**Förster cycle for excited-state acidity**

Conventions. HA is an acid and A⁻ its conjugate base, both at infinite dilution in water at fixed temperature T and pressure. An asterisk marks the lowest excited singlet state. Energies are per molecule, ν denotes a vacuum wavenumber, h is Planck's constant, c the speed of light and k Boltzmann's constant. The acidity constants refer to the same standard states in both electronic states, with pKa = ΔG/(kT ln 10) for HA → A⁻ + H⁺ and pKa* = ΔG*/(kT ln 10) for HA* → A⁻* + H⁺. Here ΔG and ΔG* are standard free energies. Each excited species is taken to be in thermal equilibrium internally and with the surrounding water.

**Problem 1. The free energy of an excited species**

Let X be HA or A⁻. Its 0–0 wavenumber ν_X is defined by hcν_X = E_X* − E_X, where E_X and E_X* are the lowest energies of the solute with its water in the two electronic states. Express the standard free energy of excitation through ν_X.

**Solution.** At fixed pressure p the partition function of one electronic state sums exp[−(E_i + pV)/kT] over the levels i of that state and over the volumes V. Taking the lowest energy out of the sum gives

Y_X = exp(−E_X/kT) q_X,

where the reduced partition function q_X counts energies from E_X. The same step for the excited state gives Y_X* = exp(−E_X*/kT) q_X*.

The standard free energy is −kT ln Y_X plus terms for the pure solvent and the standard concentration. These terms are the same for X and X* and cancel in the difference:

G_X* − G_X = −kT ln(Y_X*/Y_X) = hcν_X − kT ln(q_X*/q_X).

The 0–0 energy is therefore the free energy of excitation if q_X* = q_X.

**Problem 2. Closing the cycle**

(a) Derive pKa* − pKa. (b) Decide whether equal dissociation entropies in the two electronic states suffice to leave the 0–0 wavenumbers as the sole contribution.

**Solution.** (a) Two routes lead from HA to A⁻* + H⁺. One excites HA and then dissociates HA*. The other dissociates HA and then excites A⁻. Free energy is a state function, so

(G_HA* − G_HA) + ΔG* = ΔG + (G_A* − G_A).

The proton is the same product on both routes. Insert Problem 1 and define

Δν = ν_HA − ν_A and r = (q_A*/q_A)/(q_HA*/q_HA).

Then

ΔG* − ΔG = −hcΔν − kT ln r,

and division by kT ln 10 gives

pKa* − pKa = −hcΔν/(kT ln 10) − log₁₀ r.

For r = 1 this becomes the Förster relation

pKa* − pKa = −hc(ν_HA − ν_A)/(kT ln 10).

If the acid has the larger 0–0 wavenumber, Δν is positive and excitation strengthens the acid.

(b) The lowest energies do not depend on T. With S = −∂G/∂T at fixed pressure and H = G + TS,

ΔS* − ΔS = k[ln r + T ∂(ln r)/∂T],

ΔH* − ΔH = −hcΔν + kT² ∂(ln r)/∂T.

Equal entropies make ΔG* − ΔG equal to ΔH* − ΔH, but the thermal term kT² ∂(ln r)/∂T can remain. Equal entropies are thus not sufficient by themselves. If the thermal term vanishes as well, then ∂(ln r)/∂T = 0, the entropy condition reduces to ln r = 0, and the Förster relation follows.

**Problem 3. The scale of the shift**

(a) For r = 1, find the shift in pKa produced by Δν = 1000 cm⁻¹ at 298 K. (b) Find the change in pKa* caused by r = 2 instead of r = 1, and the change in Δν that would have the same effect.

**Solution.** (a) Define the slope s = hc/(kT ln 10), so that pKa* − pKa = −sΔν. For the stated difference,

sΔν = 2.097.

The acidity exponent falls by 2.10 units. At fixed Δν the shift is proportional to 1/T.

(b) The extra term is −log₁₀ 2 = −0.301. A wavenumber change δ has the same effect if sδ = log₁₀ 2, which gives δ = 144 cm⁻¹. A factor of 2 in r thus acts like an increase of Δν by this amount.

**Problem 4. The 0–0 wavenumber from two broad bands**

The water around species X is described by one classical coordinate x with the potential energies

V_g = ½κx² and V_e = hcν_X + ½κ(x − d)².

The force constant κ is the same in both states, and d is the displacement of the minimum. All other degrees of freedom keep their state in the transition and have equal reduced partition functions. The transition dipole and the refractive index are constant across each band. Find ν_X from the absorption and fluorescence maxima, and find r.

The absorption maximum is read after division of the absorption cross-section by ν. The fluorescence maximum is read from the photon spectrum per unit wavenumber after division by ν³. These divisions remove the frequency factors of the two transition rates.

**Solution.** At fixed x the transition energy is

V_e − V_g = hcν_X + λ_X − κdx, with λ_X = ½κd².

It is linear in x. A Gaussian distribution of x therefore gives a Gaussian band centred at the transition energy for the mean of x.

Absorption starts from the equilibrated ground state, whose mean is x = 0. Fluorescence starts from the equilibrated excited state, whose mean is x = d. Hence

hcν_abs = hcν_X + λ_X,

hcν_fl = hcν_X + λ_X − κd² = hcν_X − λ_X.

Half the sum and half the difference are

ν_X = ½(ν_abs + ν_fl) and λ_X/hc = ½(ν_abs − ν_fl).

The integrals of exp(−½κx²/kT) and exp[−½κ(x − d)²/kT] over all x are equal, because a shift of the coordinate turns one into the other. Thus q_X* = q_X. If the premises hold for both HA and A⁻, each with its own κ and d, then r = 1. The same model justifies the midpoint rule and the Förster relation.

**Problem 5. A model of 1-naphthol in water**

Let HA be a model of 1-naphthol and A⁻ a model of 1-naphtholate, each with the two electronic states of Problem 4. The ground-state value pKa = 9.2 and the following band maxima are assumed parameters:

| Species | ν_abs / cm⁻¹ | ν_fl / cm⁻¹ |
|---|---|---|
| HA | 32400 | 28000 |
| A⁻ | 30000 | 22000 |

At 298 K, (a) find pKa* and the factor by which excitation raises the acidity constant. (b) Check the cycle in energy units. (c) Find the values that would result from putting the absorption maxima alone, or the fluorescence maxima alone, in place of the 0–0 wavenumbers. (d) Each maximum has an independent reading error with an assumed standard deviation of 100 cm⁻¹. Find the resulting standard deviation of pKa*, with pKa and T held fixed.

**Solution.** (a) The midpoint rule gives

ν_HA = 30200 cm⁻¹ and ν_A = 26000 cm⁻¹,

so Δν = 4200 cm⁻¹. The Förster relation then gives

pKa* − pKa = −8.81,

pKa* = 0.39.

The acidity constant rises by the factor 10^(pKa − pKa*) = 6.4 × 10⁸. These are results of the model with its assumed parameters.

(b) The ground-state dissociation free energy is ΔG = kT ln 10 · pKa = 0.544 eV. The excitation energies are hcν_HA = 3.744 eV and hcν_A = 3.224 eV. The cycle gives

ΔG* = ΔG + hcν_A − hcν_HA = 0.023 eV.

Division by kT ln 10 returns pKa* = 0.39, in agreement with (a).

(c) By Problem 4, the difference between the absorption maxima is Δν + (λ_HA − λ_A)/hc, while that between the fluorescence maxima is Δν − (λ_HA − λ_A)/hc. In this model

λ_HA/hc = 2200 cm⁻¹ and λ_A/hc = 4000 cm⁻¹.

Since λ_A is larger, absorption maxima alone understate the shift and give 4.17 for pKa*. Fluorescence maxima alone overstate it and give -3.38. The two errors are equal and opposite, so the mean of these values is the result of (a).

The band intensity, divided by its maximum and freed of the frequency factors, is plotted against wavenumber for the Gaussian bands of Problem 4 at 298 K, with the band maxima of the table. The vertical lines mark the 0–0 wavenumbers, each midway between the two maxima of its species. They lie 4200 cm⁻¹ apart, whereas the absorption maxima are separated by only 2400 cm⁻¹ and the fluorescence maxima by 6000 cm⁻¹.

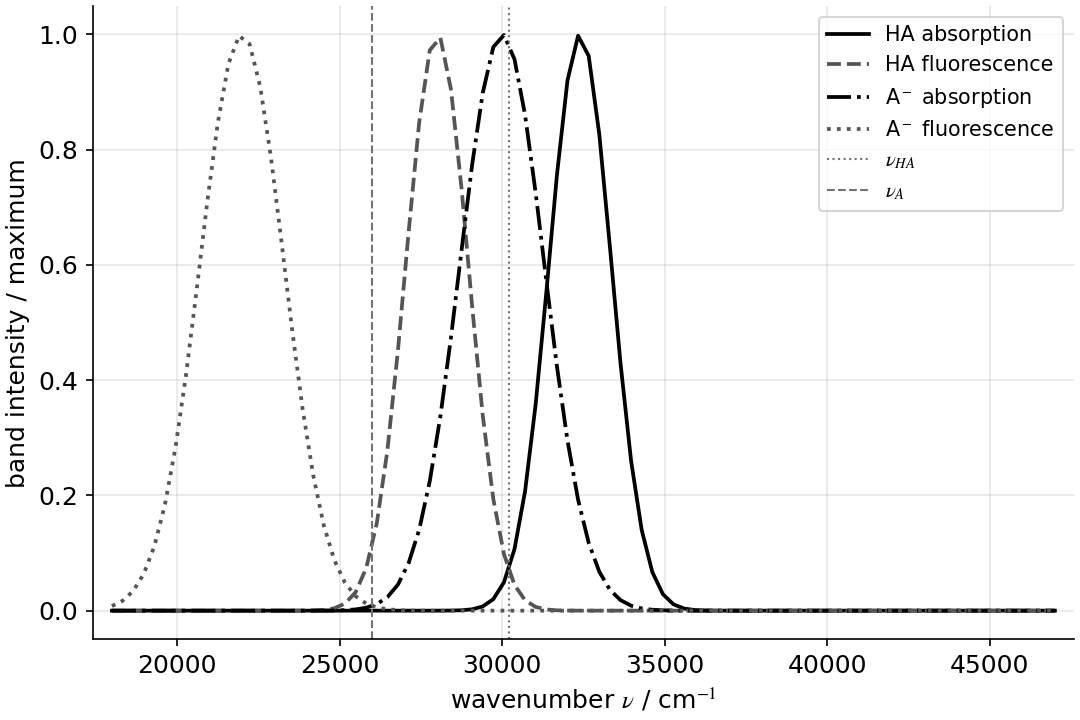

(d) The difference is

Δν = ½(ν_abs,HA + ν_fl,HA − ν_abs,A − ν_fl,A).

Its variance is four times (σ/2)², where σ is the standard deviation of one reading. The standard deviation of Δν is therefore σ, and that of pKa* is sσ = 0.21.